\section{Bifluoride exclusion and the etch rate in a charged nanogap}

An oxide layer of thickness $w$ lies between two parallel silicon walls and is etched from its edge by buffered fluoride. The etched part is a liquid-filled slit of width $w$, open to a bulk solution at one end and closed by the oxide front at the other. Each wall carries the charge density $-q$ with $q>0$, so the two walls together carry $-2q$ per unit area of slit. The charge $q$ is fixed and includes any space charge in the silicon, so that the silicon behind it is free of field.

All ions are monovalent. The bulk holds cations at total concentration $c_0$ and anions at total concentration $c_0$; the anions include $\mathrm{F^-}$ and $\mathrm{HF_2^-}$. The etch rate is taken as first order in each etching species at the front,
\begin{equation}
r=k_1[\mathrm{HF}]+k_2[\mathrm{HF_2^-}],
\label{eq:rate}
\end{equation}
with the same $k_1$ and $k_2$ in the slit as at an oxide surface in the bulk solution. Consumption at the front is slow enough for the slit to stay in equilibrium with the bulk. The bifluoride share of the bulk rate $r_0$ is
\begin{equation}
b=\frac{k_2[\mathrm{HF_2^-}]_0}{k_1[\mathrm{HF}]_0+k_2[\mathrm{HF_2^-}]_0},
\label{eq:share}
\end{equation}
where the subscript $0$ marks the bulk. Neutral HF has its bulk concentration in the slit. If $\theta$ denotes the ratio of the bifluoride concentration at the front to that in the bulk, division of \eqref{eq:rate} by $r_0$ gives
\begin{equation}
\frac{r}{r_0}=1-b+b\,\theta .
\label{eq:ratio}
\end{equation}
The task is to find $\theta$. For strongly overlapping double layers the result is
\begin{equation}
\boxed{\;\frac{r}{r_0}=1-b+b\left[\sqrt{1+s^2}-s\right],\qquad s=\frac{q}{F w c_0}\;}
\label{eq:result}
\end{equation}
with $F$ the Faraday constant and $q$ the charge magnitude per wall.

\subsection{First derivation: the Poisson--Boltzmann equation}

Let $x$ run across the slit from the midplane $x=0$ to a wall at $x=w/2$. The electric potential $\varphi$ is zero in the bulk. With the positive quantity $u=-F\varphi/(RT)$, the Boltzmann distribution gives
\begin{equation}
c_+(x)=c_0e^{u(x)},\qquad c_-(x)=c_0e^{-u(x)} .
\label{eq:boltz}
\end{equation}
Every monovalent anion acquires the same factor $e^{-u}$, bifluoride included. The equilibrium $\mathrm{HF}+\mathrm{F^-}\rightleftharpoons\mathrm{HF_2^-}$ is respected, because $[\mathrm{HF_2^-}]$ and $[\mathrm{F^-}]$ change by the same factor while $[\mathrm{HF}]$ does not change.

For a liquid of constant permittivity $\varepsilon$, Poisson's equation $\varepsilon\varphi''=-F(c_+-c_-)$ becomes
\begin{equation}
u''=\kappa^2\sinh u,\qquad \kappa^2=\frac{2F^2c_0}{\varepsilon RT}.
\label{eq:pb}
\end{equation}
Symmetry requires $u'(0)=0$. At the wall, Gauss's law with no field in the silicon gives $\varepsilon\varphi'(w/2)=-q$, that is
\begin{equation}
u'(w/2)=G,\qquad G=\frac{qF}{\varepsilon RT}.
\label{eq:bc}
\end{equation}
The oxide front is taken to carry no charge and no normal field. The one-dimensional profile then satisfies the boundary condition at the front too, and far from the slit mouth it holds right up to the oxide.

Integration of \eqref{eq:pb} from midplane to wall gives $\kappa^2\int_0^{w/2}\sinh u\,dx=G$. The mean over the gap is therefore
\begin{equation}
\frac{2}{w}\int_0^{w/2}\sinh u\,dx=\frac{2G}{\kappa^2w}=\frac{q}{Fwc_0}=s .
\label{eq:mean}
\end{equation}
This holds for any degree of overlap.

It remains to bound the variation of $u$. Write $u_m=u(0)$ and $u_w=u(w/2)$. If $u_m$ were zero or negative, \eqref{eq:pb} would keep $u'\le 0$ up to the wall, against \eqref{eq:bc}. Hence $u_m>0$, and $u$ increases from the midplane to the wall. Differentiation of \eqref{eq:pb} gives $u'''=\kappa^2u'\cosh u\ge0$, so $u'$ is a convex function that starts from zero. It lies below its chord,
\begin{equation}
u'(x)\le \frac{2x}{w}\,G ,
\end{equation}
and integration over the half-gap yields
\begin{equation}
u_w-u_m\le\delta,\qquad \delta=\frac{Gw}{4}=\frac{qFw}{4\varepsilon RT}=\frac{s\,(\kappa w)^2}{8}.
\label{eq:delta}
\end{equation}

The mean of $\sinh u$ lies between its extreme values, so \eqref{eq:mean} implies $u_m\le\operatorname{arsinh}s\le u_w$. Every local value $u(x)$ thus differs from $\operatorname{arsinh}s$ by at most $\delta$:
\begin{equation}
e^{-\delta}\,e^{-\operatorname{arsinh}s}\;\le\;\frac{c_-(x)}{c_0}\;\le\; e^{\delta}\,e^{-\operatorname{arsinh}s}.
\label{eq:bounds}
\end{equation}
Strong overlap means $\kappa w\to0$ at fixed $s$. Then $\delta\to0$, and the anion concentration becomes uniform across the gap. Since $e^{\operatorname{arsinh}s}=s+\sqrt{1+s^2}$,
\begin{equation}
\theta=e^{-\operatorname{arsinh}s}=\frac{1}{s+\sqrt{1+s^2}}=\sqrt{1+s^2}-s .
\label{eq:theta}
\end{equation}
Insertion in \eqref{eq:ratio} gives \eqref{eq:result}.

\subsection{Second derivation: counting ions in a neutral slit}

This route uses neither Poisson's equation nor a potential profile. Take a piece of slit with wall area $A$ on each side and volume $Aw$. The ions in it are treated as ideal particles spread uniformly over the volume, subject to one constraint: their total charge cancels that of the walls. With $e$ the elementary charge, the number of cations exceeds the number of anions by
\begin{equation}
N_+-N_-=Q,\qquad Q=\frac{2qA}{e},
\label{eq:Q}
\end{equation}
where $A$ is chosen such that $Q$ is a positive integer.

The slit exchanges ions with the bulk. For ideal ions the grand-canonical weight of a state is $z^{N_+}z^{N_-}/(N_+!\,N_-!)$, where $z=N_{\mathrm A}c_0Aw$ is the number of anions that the same volume holds in the bulk and $N_{\mathrm A}$ is the Avogadro constant. A uniform potential in the slit would multiply each weight by a factor that depends on $N_+-N_-$ alone. By \eqref{eq:Q} this factor is common to all allowed states and cancels from every mean.

With $N_-=N$ and $N_+=N+Q$, the partition function is the series of a modified Bessel function,
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\frac{z^{2N+Q}}{N!\,(N+Q)!}=I_Q(2z).
\label{eq:Xi}
\end{equation}
In the sum for the mean anion number, the factor $N$ cancels against $N!$. A shift of the index by one then gives
\begin{equation}
\langle N_-\rangle=\frac{1}{\Xi}\sum_{N=1}^{\infty}\frac{z^{2N+Q}}{(N-1)!\,(N+Q)!}=z\,\frac{I_{Q+1}(2z)}{I_Q(2z)} .
\label{eq:meanN}
\end{equation}
The anion ratio is therefore $\rho_Q=\langle N_-\rangle/z=I_{Q+1}(2z)/I_Q(2z)$.

It applies to bifluoride as well. If the anions are of several kinds $j$ with bulk numbers $z_j$ and $\sum_jz_j=z$, the multinomial theorem sums the weights $\prod_jz_j^{N_j}/N_j!$ at fixed $N_-$ to $z^{N_-}/N_-!$. The mean of $N_j$ at fixed $N_-$ is $N_-z_j/z$, and so $\langle N_j\rangle/z_j=\rho_Q$ for each kind.

The value of $\rho_Q$ for a large piece of slit follows from two properties of the Bessel functions. The first is the recurrence $I_{Q-1}(2z)-I_{Q+1}(2z)=(Q/z)I_Q(2z)$. Division by $I_Q(2z)$ turns it into
\begin{equation}
\frac{1}{\rho_{Q-1}}-\rho_Q=\frac{Q}{z}.
\label{eq:rec}
\end{equation}
The second is that $\rho_Q$ decreases with $Q$. To show this, multiply the series of $I_\mu(2z)$ and $I_\nu(2z)$ for non-negative integers $\mu,\nu$. By Vandermonde's identity the coefficient of $z^{\mu+\nu+2k}$ in the product is
\begin{equation}
\binom{\mu+\nu+2k}{k}\frac{1}{(\mu+k)!\,(\nu+k)!}.
\label{eq:vandermonde}
\end{equation}
The products $I_{Q-1}I_{Q+1}$ and $I_Q^2$ share the same powers and the same binomial factors. Their coefficients stand in the ratio $(Q+k)/(Q+k+1)<1$. Hence $I_{Q-1}I_{Q+1}<I_Q^2$, which means $\rho_Q<\rho_{Q-1}$.

Replacing $\rho_{Q-1}$ by the smaller $\rho_Q$ in \eqref{eq:rec} increases the left side. In the same relation written for $Q+1$, replacing $\rho_{Q+1}$ by the larger $\rho_Q$ decreases the left side. Together,
\begin{equation}
\frac{Q}{z}<\frac{1}{\rho_Q}-\rho_Q<\frac{Q+1}{z}.
\label{eq:squeeze}
\end{equation}
The function $1/\rho-\rho$ decreases for $\rho>0$ and takes the value $2t$ at $\rho=g(t)=\sqrt{1+t^2}-t$. The inequalities thus become
\begin{equation}
g\!\left(\frac{Q+1}{2z}\right)<\rho_Q<g\!\left(\frac{Q}{2z}\right).
\label{eq:gbounds}
\end{equation}
Since $F=N_{\mathrm A}e$,
\begin{equation}
\frac{Q}{2z}=\frac{2qA/e}{2N_{\mathrm A}c_0Aw}=\frac{q}{Fwc_0}=s .
\end{equation}
As $A\to\infty$ at fixed $q$, $w$ and $c_0$, the term $1/(2z)$ vanishes, and both bounds tend to $g(s)$. The anion ratio is $\theta=\sqrt{1+s^2}-s$, and \eqref{eq:ratio} again gives \eqref{eq:result}.

\subsection{What each route assumes}

Both routes share these premises: monovalent ideal ions, a fixed charge $-q$ on each wall, equilibrium between slit and bulk, neutral HF at its bulk concentration, and the first-order rate law \eqref{eq:rate} with unchanged rate constants.

The first route further assumes
\begin{itemize}
\item a mean potential that obeys Poisson's equation with constant $\varepsilon$;
\item silicon without field behind the wall charge, and an oxide front without charge or normal field;
\item strong overlap, in the form $\delta\to0$.
\end{itemize}
It derives the neutrality of the slit, through \eqref{eq:mean}, and the uniformity of the ion concentrations, through \eqref{eq:delta}.

The second route further assumes
\begin{itemize}
\item uniform ion concentrations across the gap and up to the front, which is how strong overlap enters;
\item exact neutrality of each piece of slit considered;
\item a piece large enough for the limit $A\to\infty$.
\end{itemize}
It needs no permittivity and no mean potential, and it retains the fluctuations of the ion numbers. The bounds \eqref{eq:gbounds} control the effect of a finite number of ions, whereas \eqref{eq:bounds} controls the effect of a finite gap.

\subsection{Limits and a worked case}

The fractional loss of etch rate is
\begin{equation}
\Lambda=1-\frac{r}{r_0}=b\left[1+s-\sqrt{1+s^2}\right].
\label{eq:loss}
\end{equation}
For $s\to0$ it tends to $bs$. For $s\to\infty$ the anion ratio tends to $1/(2s)$ and the loss to $b$, which leaves the rate due to neutral HF. The derivative $d\Lambda/ds=b\,(1-s/\sqrt{1+s^2})$ is positive, so the loss grows steadily with wall charge and falls with gap width and salt concentration when $b$ is fixed.

Consider a model gap of $w=3$ nm at $298$ K, filled with dilute buffered fluoride of $c_0=10$ mol/m$^3$. The wall charge magnitude $q=0.002$ C/m$^2$, the relative permittivity $80$ of the liquid and the bifluoride share $b=0.6$ are assumed. Then
\begin{equation}
s=0.691,\qquad \theta=0.525,\qquad \frac{r}{r_0}=0.715,\qquad \Lambda=0.285.
\end{equation}
The overlap parameters are $\kappa w=0.977$ and $\delta=0.0825$. By \eqref{eq:bounds}, the Poisson--Boltzmann rate ratio at every point of the front lies between $0.690$ and $0.742$.

The result can be inverted to find the salt concentration that keeps the loss at a chosen value $\Lambda<b$. Equation \eqref{eq:loss} requires $\theta=1-\Lambda/b$, and $1/\theta-\theta=2s$ then gives
\begin{equation}
c_0=\frac{q}{Fw}\,\frac{2\theta}{1-\theta^2},\qquad \theta=1-\frac{\Lambda}{b}.
\label{eq:design}
\end{equation}
Let the salt be raised by adding an inert 1:1 electrolyte. For ideal ions this leaves the bulk concentrations of HF and $\mathrm{HF_2^-}$ unchanged, and with them $b$. A loss of $\Lambda=0.1$ in the model gap then calls for $c_0=37.7$ mol/m$^3$. The bound $\delta$ in \eqref{eq:delta} does not contain $c_0$ when written in terms of $q$, so it keeps its value. The local rate ratio at this higher concentration lies between $0.860$ and $0.943$.

The strong-overlap rate ratio \eqref{eq:result} is compared with the Poisson–Boltzmann bounds that follow from \eqref{eq:bounds}, as a function of $c_0$ at fixed $w=3$ nm, $T=298$ K, $q=0.002$ C/m$^2$, relative permittivity $80$ and $b=0.6$. With added salt the ratio climbs away from the level $1-b$ due to neutral HF alone, and the bounds move apart. The vertical line marks the concentration of $37.7$ mol/m$^3$, at which the strong-overlap curve reaches $r/r_0=0.9$.

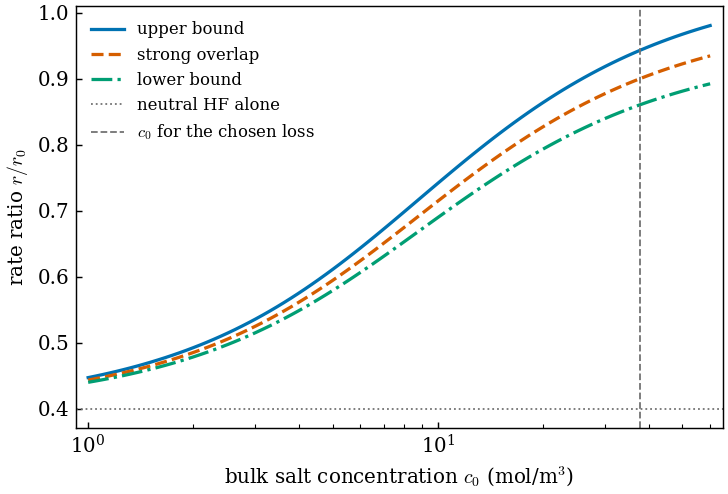

